\section*{Question: Why does a tilted but undistorted crystal block show a compressive strain?}

A GaN film on sapphire contains a mosaic block that is tilted by $0.1^\circ$ about an axis in the film plane. As a test I gave the block this tilt and no lattice distortion at all. I took the displacement $\mathbf u$ of each point from its untilted position and computed
$\varepsilon_{ij}=\tfrac12(\partial_j u_i+\partial_i u_j)$.
Both normal components perpendicular to the tilt axis come out negative. How can a pure rotation produce a strain, which part of the displacement gradient is the rotation, and how small must the tilt be before I can trust $\varepsilon_{ij}$?

\section*{Answer}

A normal component of the linear strain compares the old length of a material line with the \emph{projection} of the new line on the old direction. A rotation shortens that projection without shortening the line. For a tilt $\theta$ the false strain is $\cos\theta-1\approx-\theta^2/2$, so $\theta^2$ must be much smaller than the strain you want to find. Here is the derivation.

\subsection*{Premises and conventions}

A material point at $\mathbf X$ in the reference state moves to $\mathbf x=\mathbf X+\mathbf u(\mathbf X)$. The field $\mathbf u$ is continuously differentiable inside the block. All components refer to fixed Cartesian axes, tied here to the sapphire, and derivatives are taken with respect to $\mathbf X$:
\begin{equation}
H_{ij}=\frac{\partial u_i}{\partial X_j},\qquad \mathbf F=\mathbf I+\mathbf H,\qquad d\mathbf x=\mathbf F\,d\mathbf X,\qquad \det\mathbf F>0 .
\end{equation}
Repeated indices are summed. Shear strains are tensor components, half the engineering shear. Angles are in radians inside formulas, and rotations are positive in the right-handed sense.

\subsection*{Step 1: split the gradient}

Any square matrix is the sum of a symmetric and an antisymmetric part:
\begin{equation}
\mathbf H=\boldsymbol\varepsilon+\mathbf W,\qquad
\boldsymbol\varepsilon=\tfrac12(\mathbf H+\mathbf H^{\mathsf T}),\qquad
\mathbf W=\tfrac12(\mathbf H-\mathbf H^{\mathsf T}).
\end{equation}
The antisymmetric part acts as a cross product. To see this, define $\boldsymbol\omega=\tfrac12\nabla\times\mathbf u$, that is $\omega_j=\tfrac12 e_{jlm}\,\partial_l u_m$ with the permutation symbol $e_{jlm}$. Then
\begin{align}
(\boldsymbol\omega\times d\mathbf X)_i
&=e_{ijk}\,\omega_j\,dX_k
=\tfrac12\,e_{jki}\,e_{jlm}\,\partial_l u_m\,dX_k \nonumber\\
&=\tfrac12(\delta_{kl}\delta_{im}-\delta_{km}\delta_{il})\,\partial_l u_m\,dX_k
=\tfrac12(\partial_k u_i-\partial_i u_k)\,dX_k
=W_{ik}\,dX_k .
\end{align}
Since $d\mathbf u=\mathbf H\,d\mathbf X$, it follows that
\begin{equation}
d\mathbf u=\boldsymbol\varepsilon\,d\mathbf X+\boldsymbol\omega\times d\mathbf X .
\label{split}
\end{equation}
This is algebra and holds for $\mathbf H$ of any size. Smallness enters when the two terms are to be \emph{read} as strain and rotation.

\subsection*{Step 2: compare with true changes of length}

The squared length of a material line element changes by
\begin{equation}
|d\mathbf x|^2-|d\mathbf X|^2=d\mathbf X\cdot(\mathbf F^{\mathsf T}\mathbf F-\mathbf I)\,d\mathbf X
=2\,d\mathbf X\cdot\mathbf E\,d\mathbf X ,
\end{equation}
which defines the Green--Lagrange strain. Inserting $\mathbf F=\mathbf I+\mathbf H$ gives
\begin{equation}
\mathbf E=\tfrac12(\mathbf F^{\mathsf T}\mathbf F-\mathbf I)=\boldsymbol\varepsilon+\tfrac12\mathbf H^{\mathsf T}\mathbf H .
\label{green}
\end{equation}
A symmetric matrix whose quadratic form vanishes for every vector is zero. Hence $\mathbf E=0$ if and only if no line element changes its length.

Now take a line element along a unit vector $\mathbf n$, and let $\lambda$ be the ratio of its new length to its old one. Its new vector per unit old length is $\mathbf n+\mathbf H\mathbf n$. Split $\mathbf H\mathbf n$ into a part along $\mathbf n$ and a part $\mathbf p$ perpendicular to it. The part along $\mathbf n$ has the size $\mathbf n\cdot\mathbf H\mathbf n=\mathbf n\cdot\boldsymbol\varepsilon\mathbf n$, because $\mathbf n\cdot(\boldsymbol\omega\times\mathbf n)=0$. By Pythagoras,
\begin{equation}
\lambda^2=(1+\mathbf n\cdot\boldsymbol\varepsilon\mathbf n)^2+|\mathbf p|^2 .
\label{pyth}
\end{equation}
The linear strain keeps the first term and drops the sideways displacement $\mathbf p$.

Let all components of $\mathbf H$ be at most of order $h\ll1$. Then \eqref{pyth} gives
\begin{equation}
\lambda-1=\mathbf n\cdot\boldsymbol\varepsilon\mathbf n+O(h^2),
\end{equation}
so $\boldsymbol\varepsilon$ yields the relative elongation to first order. The other part is a rotation to the same order, because
\begin{equation}
(\mathbf I+\mathbf W)^{\mathsf T}(\mathbf I+\mathbf W)=\mathbf I-\mathbf W^2=\mathbf I+O(h^2),
\qquad
(\mathbf I+\mathbf W)(\mathbf I+\boldsymbol\varepsilon)=\mathbf F+O(h^2).
\end{equation}
A line element perpendicular to $\boldsymbol\omega$ is shifted sideways by $|\boldsymbol\omega|$ times its length under $\mathbf I+\mathbf W$. It therefore turns by $\arctan|\boldsymbol\omega|$, which is $|\boldsymbol\omega|$ to first order.

The catch lies in the meaning of $h$. It bounds the rotation as well as the strain. If the strain is itself of order $h^2$, the dropped terms can be as large as the strain.

\subsection*{Step 3: the rigid tilt}

Put $z$ along the tilt axis, $x$ in the film plane and $y$ along the film normal. A rotation by $\theta$ about $z$ has
\begin{equation}
\mathbf F=\mathbf R=\begin{pmatrix}\cos\theta&-\sin\theta&0\\ \sin\theta&\cos\theta&0\\0&0&1\end{pmatrix},
\qquad
\mathbf H=\begin{pmatrix}\cos\theta-1&-\sin\theta&0\\ \sin\theta&\cos\theta-1&0\\0&0&0\end{pmatrix}.
\end{equation}
The symmetric part and half the curl are
\begin{equation}
\varepsilon_{xx}=\varepsilon_{yy}=\cos\theta-1=-\frac{\theta^2}{2}+O(\theta^4),\qquad
\varepsilon_{xy}=\varepsilon_{zz}=0,\qquad
\boldsymbol\omega=\sin\theta\,\hat{\mathbf z},
\label{spurious}
\end{equation}
and the $xz$ and $yz$ components of $\boldsymbol\varepsilon$ vanish too. These are your negative normal strains. The quadratic term in \eqref{green} removes them. The off-diagonal elements of $\mathbf H^{\mathsf T}\mathbf H$ cancel, and its $xx$ and $yy$ elements are
\begin{equation}
(\cos\theta-1)^2+\sin^2\theta=2(1-\cos\theta).
\label{hth}
\end{equation}
Half of this cancels $\cos\theta-1$, so $\mathbf E=0$, as it must be when no length changes. In \eqref{pyth} the same cancellation reads $\lambda^2=\cos^2\theta+\sin^2\theta=1$ for a line in the $xy$ plane.

\subsection*{Step 4: a tilt on top of a real strain}

By the polar decomposition theorem, $\mathbf F=\mathbf R\mathbf U$ with a rotation $\mathbf R$ and a symmetric, positive definite $\mathbf U$. Write $\mathbf U=\mathbf I+\boldsymbol\eta$. The eigenvalues of $\boldsymbol\eta$ are the relative elongations along the principal axes, so $\boldsymbol\eta$ is the true strain to be recovered. Choose $z$ along the axis of $\mathbf R$ again. First let $\boldsymbol\eta$ have the components
\begin{equation}
\eta_{xx}=a,\quad \eta_{yy}=b,\quad \eta_{xy}=g,\quad \eta_{zz}=d,\quad \eta_{xz}=\eta_{yz}=0 .
\end{equation}
Multiplying out $\mathbf R\mathbf U$, taking the symmetric part and subtracting $\mathbf I$ gives
\begin{align}
\varepsilon_{xx}&=(1+a)\cos\theta-1-g\sin\theta,\nonumber\\
\varepsilon_{yy}&=(1+b)\cos\theta-1+g\sin\theta,\label{mixed}\\
\varepsilon_{xy}&=g\cos\theta+\tfrac12(a-b)\sin\theta,\nonumber
\end{align}
and $\varepsilon_{zz}=d$. Besides the false contraction there is a mixing of normal and shear strain, of first order in $\theta$. It arises because $\boldsymbol\eta$ refers to directions in the untilted crystal, while the tilt has turned the stretched lines away from them.

For a general symmetric $\boldsymbol\eta$ the total error can be bounded. Let $\|\cdot\|$ be the spectral norm, which for a symmetric matrix is the largest absolute eigenvalue. From $\mathbf F=\mathbf R+\mathbf R\boldsymbol\eta$,
\begin{equation}
\boldsymbol\varepsilon-\boldsymbol\eta=\operatorname{sym}(\mathbf R-\mathbf I)+\operatorname{sym}\big[(\mathbf R-\mathbf I)\boldsymbol\eta\big].
\end{equation}
By \eqref{spurious} the first term has the norm $1-\cos\theta\le\theta^2/2$. By \eqref{hth},
\begin{equation}
\|\mathbf R-\mathbf I\|=\sqrt{2(1-\cos\theta)}=2|\sin(\theta/2)|\le|\theta| .
\end{equation}
Taking the symmetric part does not increase the norm. The triangle inequality then yields, for $\boldsymbol\eta\neq0$,
\begin{equation}
\frac{\|\boldsymbol\varepsilon-\boldsymbol\eta\|}{\|\boldsymbol\eta\|}\le\frac{\theta^2}{2\|\boldsymbol\eta\|}+|\theta| .
\label{bound}
\end{equation}
Both terms are small if
\begin{equation}
\theta^2\ll\|\boldsymbol\eta\|\ll1,
\label{criterion}
\end{equation}
since this chain also makes $|\theta|$ small. A small angle alone does not suffice: with $g=0$ and $b\neq0$, \eqref{mixed} gives
\begin{equation}
\frac{|\varepsilon_{yy}-b|}{|b|}=\frac{(1-\cos\theta)(1+b)}{|b|},
\label{relerr}
\end{equation}
which for small $\theta$ and $b$ is close to $\theta^2/(2|b|)$.

Criterion \eqref{criterion} concerns the tensor as a whole. A single component that is much smaller than $\|\boldsymbol\eta\|$ can still be badly wrong: for $g=0$ and $a\ne b$ the linear shear strain is $\tfrac12(a-b)\sin\theta$ instead of zero.

The cure is to keep the quadratic term. Since $\mathbf F^{\mathsf T}\mathbf F=\mathbf U\mathbf R^{\mathsf T}\mathbf R\mathbf U=\mathbf U^2$,
\begin{equation}
\mathbf E=\boldsymbol\eta+\tfrac12\boldsymbol\eta^2 ,
\label{cure}
\end{equation}
and the tilt has dropped out.

\subsection*{Step 5: numbers for your GaN block}

Let the $c$ axis of the untilted block lie along the film normal $y$. The tilt of $0.1^\circ$ is $\theta=1.75$ mrad. For the undistorted block, \eqref{spurious} gives a false strain of $-1.52$ ppm along $x$ and along $y$.

To give this a scale, use the linear expansion coefficient of GaN along $c$, $3.17$ ppm/K (compiled value, Ioffe Institute), and treat it as constant. The false contraction along $c$ equals that of a freely contracting crystal cooled by $0.480$ K.

Now give the block a true strain as well. In this model $\boldsymbol\eta$ is diagonal, with an assumed elongation $b=10$ ppm along $c$. The components $a$ and $d$ do not enter $\varepsilon_{yy}$. Equation \eqref{mixed} yields
\begin{equation}
\varepsilon_{yy}=(1+b)\cos\theta-1=8.48\ \text{ppm},
\end{equation}
so the linear measure misses $15.2\,\%$ of the true strain. With the quadratic term, the same displacement gradients give $E_{yy}=10.00$ ppm, in accord with \eqref{cure}.

The linear strain $\varepsilon_{yy}$ is compared with the Green--Lagrange strain $E_{yy}$ as a function of the tilt, with the true elongation along $c$ held at $b=10$ ppm. While $E_{yy}$ stays level, $\varepsilon_{yy}$ falls ever more steeply and becomes negative beyond about $0.26^\circ$, where the stretched block would pass for a compressed one.

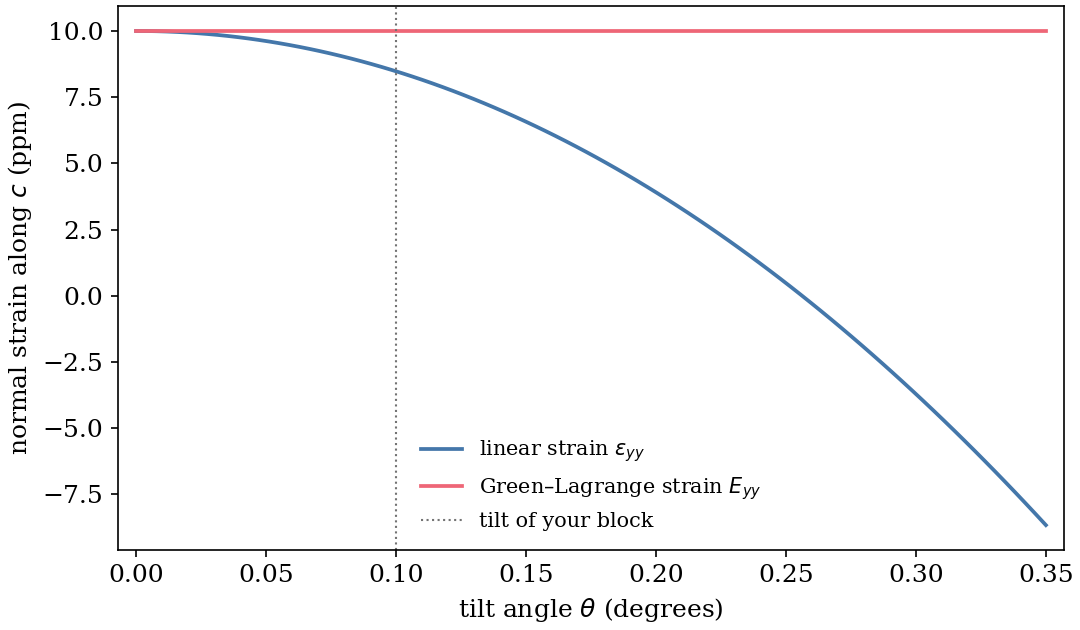

Finally, demand a relative error of at most $\tau=1\,\%$ for an elongation $b>0$. Solving \eqref{relerr} for $b$, with $\tau>1-\cos\theta$, gives
\begin{equation}
b\ge\frac{1-\cos\theta}{\tau-(1-\cos\theta)}=152\ \text{ppm}.
\end{equation}
At this tilt and with $g=0$, a smaller elongation along $c$ calls for $\mathbf E$ or $\mathbf U$ in place of $\boldsymbol\varepsilon$ if that tolerance is to be met.